# Minimum glass thickness for depthwise spinodal layering

## Result and conventions

A dopant glass film fills $0<z<L$, between silicon at $z=0$ and a cap or gas at $z=L$.

- $c$: mole fraction of dopant oxide; $c_0$: its mean.
- Free energy per area for a composition that varies with depth:

$$F[c]=\int_0^L\left[f(c)+K\left(\frac{dc}{dz}\right)^2\right]dz,\qquad K>0 .$$

- $K$ is constant and carries no factor $1/2$.
- Derivatives of $f$ are taken at $c_0$. Inside the spinodal $f''<0$; write $a=|f''|=-f''$.
- *Neutral* face: its surface energy does not depend on $c$.
- *Impermeable* face: no dopant oxide crosses it, so $\int_0^L c\,dz=c_0L$ is fixed.

**Result.** The uniform film is unstable to infinitesimal depthwise composition layers if and only if

$$L>L_c=\sqrt2\,\pi\sqrt{\frac{K}{|f''|}} .$$

A thinner film can still separate laterally.

## Route 1: sign of the free-energy change

**Expansion.** Put $c=c_0+\varepsilon u(z)$. Conservation requires $\int_0^L u\,dz=0$, so the first-order term $\varepsilon f'\int_0^L u\,dz$ vanishes. What remains is

$$\Delta F=\varepsilon^2 Q[u]+O(\varepsilon^3),\qquad Q[u]=\int_0^L\left(Ku'^2-\frac a2u^2\right)dz .$$

The film is stable to small layers if $Q>0$ for every admissible $u\neq0$, and unstable if some $u$ gives $Q<0$.

**Lower bound on the gradient term.** Let $q=\pi/L$ and $v(z)=\int_0^z u\,dz'$. Then $v'=u$ and $v(0)=v(L)=0$. Start from a square:

$$0\le\int_0^L\left(v'-qv\cot qz\right)^2dz .$$

The cross term is $-q\int_0^L(v^2)'\cot qz\,dz$. Integrate it by parts. The boundary term vanishes, because $v^2$ goes to zero quadratically at each face while $\cot qz$ diverges as the inverse distance. The cross term becomes $-q^2\int_0^L v^2\csc^2 qz\,dz$. Since $\csc^2-\cot^2=1$,

$$\int_0^L u^2dz\ge q^2\int_0^L v^2dz .$$

Next, integrate by parts once more and use the Cauchy–Schwarz inequality:

$$\int_0^L u^2dz=\int_0^L uv'\,dz=-\int_0^L u'v\,dz\le\left(\int_0^L u'^2dz\right)^{1/2}\left(\int_0^L v^2dz\right)^{1/2}.$$

Replace the last factor by its bound $q^{-1}(\int_0^L u^2dz)^{1/2}$, divide and square:

$$\int_0^L u'^2dz\ge\frac{\pi^2}{L^2}\int_0^L u^2dz .$$

**Threshold.** Therefore

$$Q[u]\ge\left(\frac{K\pi^2}{L^2}-\frac a2\right)\int_0^L u^2dz .$$

- $L<L_c$: the bracket is positive, so every small layering costs free energy.
- $L>L_c$: take $u=\cos(\pi z/L)$, which has zero mean. Then

$$Q=\frac L2\left(\frac{K\pi^2}{L^2}-\frac a2\right)<0 .$$

- $L=L_c$: this cosine gives $Q=0$, and no admissible $u$ gives $Q<0$.

The bracket changes sign at $K\pi^2/L^2=a/2$, which is the stated result.

## Route 2: growth rates from diffusion

**Equation of motion.** The diffusion potential is $\mu=\delta F/\delta c=f'(c)-2Kc''$. With mobility $M>0$ and flux $J=-M\,\partial\mu/\partial z$, conservation gives

$$\frac{\partial c}{\partial t}=\frac{\partial}{\partial z}\left(M\frac{\partial\mu}{\partial z}\right).$$

Put $c=c_0+u(z,t)$ and keep terms linear in $u$, with $M$ taken at $c_0$:

$$\frac{\partial u}{\partial t}=-M\,\frac{\partial^2}{\partial z^2}\left(au+2Ku''\right).$$

**Faces.** Varying $F$ leaves the boundary term $[2Kc'\,\delta c]_0^L$. At a neutral face in local equilibrium it must vanish for free $\delta c$, so $u'=0$. Zero flux requires $au'+2Ku'''=0$, so $u'''=0$ as well.

**Projection.** Define, for $n=1,2,\dots$,

$$A_n(t)=\frac2L\int_0^L u\cos(q_nz)\,dz,\qquad q_n=\frac{n\pi}{L}.$$

Multiply the linear equation by $\cos q_nz$ and integrate by parts. Each boundary term contains $u'$, $u'''$ or $\sin q_nz$, and all three vanish at the faces. Two derivatives give a factor $-q_n^2$, and four give $q_n^4$. Hence

$$\frac{dA_n}{dt}=\sigma_nA_n,\qquad \sigma_n=Mq_n^2\left(a-2Kq_n^2\right).$$

The cosines with $n\ge0$ form a complete set on $0<z<L$, and the $n=0$ amplitude is zero by conservation. The $A_n$ therefore describe every small layering.

**Threshold.** Mode $n$ grows if $2Kq_n^2<a$, that is, if $L>nL_c$. The first to grow as $L$ increases is $n=1$, one half-wave across the film: a dopant-rich layer at one face and a dopant-poor layer at the other. For $L<L_c$ every $A_n$ decays. This again gives $L_c=\sqrt2\,\pi\sqrt{K/|f''|}$.

## What each route assumes

**Both routes**

- $f''<0$ at $c_0$, constant $K>0$, uniform temperature.
- Neutral, impermeable faces, and fixed $L$. No glass–silicon reaction consumes or supplies dopant oxide during the hold.
- No free-energy terms beyond $f$ and the squared gradient.
- Infinitesimal perturbations.

**Route 1 alone**

- Stability is judged by the sign of the second-order free-energy change.
- No transport law or mobility enters, and no condition on $u'$ at the faces is imposed.

**Route 2 alone**

- Flux is proportional to the gradient of $\mu$, with $M>0$.
- The faces are in local equilibrium, which supplies $u'=0$.
- Stability is judged by growth or decay in time. $M$ sets the rates and cancels from the threshold.

## Lateral separation in a thinner film

Let composition also vary along the film, with gradient energy $K|\nabla c|^2$. A mode $\cos(kx)\cos(n\pi z/L)$ has the growth rate

$$\sigma=MG^2(a-2KG^2),\qquad G^2=k^2+\frac{n^2\pi^2}{L^2}.$$

- For $L<L_c$ and $n\ge1$: $2KG^2>a$, so the mode decays for every $k$.
- For $n=0$: $G=k$, and the mode grows if $0<2Kk^2<a$. Its wavelength then exceeds $2L_c$. The thickness $L$ does not enter.

The film must be wide enough to hold such a mode. Between neutral, impermeable side edges a distance $W$ apart, $k=m\pi/W$ with integer $m\ge1$, so lateral separation starts if $W>L_c$. In a wide film the fastest lateral mode has $4Kk^2=a$, hence the wavelength $2\sqrt2\,L_c$.

## Just inside the spinodal

**Cooling at fixed composition.** Take a regular-solution model glass with $N$ mixing units per volume and interaction energy $\Omega$, both constant:

$$f=N\left\{k_BT\left[c\ln c+(1-c)\ln(1-c)\right]+\Omega c(1-c)\right\}.$$

Let $p=c_0(1-c_0)$. Then $f''=N(k_BT/p-2\Omega)$ vanishes at $T_s=2\Omega p/k_B$. Eliminating $\Omega$ gives

$$|f''|=\frac{Nk_B(T_s-T)}{p},\qquad L_c=\pi\sqrt{\frac{2Kp}{Nk_B(T_s-T)}} .$$

The threshold diverges as $(T_s-T)^{-1/2}$.

**Composition change at fixed temperature.** Let $c_s<1/2$ be the spinodal composition and $c_0=c_s+\delta$ with small $\delta>0$. To first order $|f''|=|f'''(c_s)|\,\delta$, where

$$|f'''(c_s)|=\frac{Nk_BT(1-2c_s)}{c_s^2(1-c_s)^2}.$$

Thus $L_c$ diverges as $\delta^{-1/2}$.

**Numbers for the model.** Assumed parameters: $K$ = 3 × 10⁻¹¹ J/m, $N$ = 2 × 10²⁸ m⁻³, $c_0$ = 0.3, $T_s$ = 1200 K.

| $T_s-T$ (K) | $L_c$ (nm) | Fastest lateral wavelength (nm) |
|---|---|---|
| 0.1 | 67.1 | 190 |
| 1 | 21.2 | 60.0 |
| 10 | 6.71 | 19.0 |

A film 20 nm thick is stable to small depthwise layers in the first two rows and unstable in the third. Setting $L=L_c$ gives the undercooling it needs:

$$T_s-T=\frac{2\pi^2Kp}{Nk_BL^2},$$

which is 1.13 K here. At smaller undercoolings inside the spinodal, a wide film of this thickness is unstable laterally but not to small depthwise layers.

How far below the spinodal must a film of given thickness be cooled before small depthwise layers can grow? The plot shows $L_c$ against $T_s-T$ for the model glass, with $K$ = 3 × 10⁻¹¹ J/m, $N$ = 2 × 10²⁸ m⁻³ and $c_0$ = 0.3 held fixed; films above the curve are unstable to such layers, and films below it are stable to them. The threshold falls steeply at first and then flattens, crossing the line for the 20 nm film at 1.13 K.

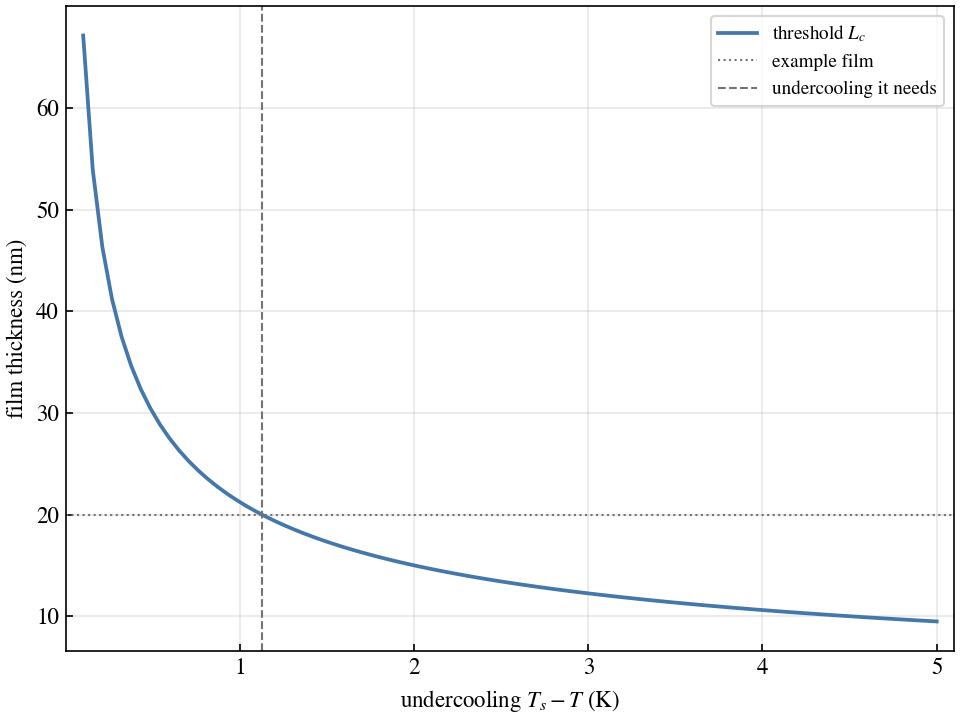

## Why "infinitesimal" matters here

At $L=L_c$ the second-order term vanishes for the first cosine, so higher orders decide. Use the trial profile

$$u=A\cos qz+bA^2\cos2qz,\qquad q=\frac{\pi}{L_c},\qquad 2Kq^2=a .$$

Averaging over the film gives

$$\frac{\Delta F}{L_c}=A^4\left(\frac{3a}{4}b^2+\frac{f'''}{8}b+\frac{f''''}{64}\right)+O(A^5).$$

The minimum over $b$ lies at $b=-f'''/(12a)$:

$$\frac{\Delta F}{L_c}=\frac{A^4}{64}\left(f''''-\frac{f'''^2}{3|f''|}\right)+O(A^5).$$

If $f'''\neq0$, the bracket becomes negative close enough to the spinodal, since $|f''|\to0$. Some layered profile of small but finite $A$ then has less free energy than the uniform film at $L=L_c$. Compress that profile slightly in depth: its free energy changes continuously, so it stays below the uniform value for $L$ slightly less than $L_c$. Infinitesimal layers still decay there. $L_c$ is thus the limit of stability to small layers, not a lower bound on the thickness of every layered film.

In the regular-solution model the bracket is negative if

$$\frac{T_s-T}{T}<\frac{1-4p}{6(1-3p)} .$$

With the assumed parameters this means undercoolings below 80.7 K, which includes every row of the table.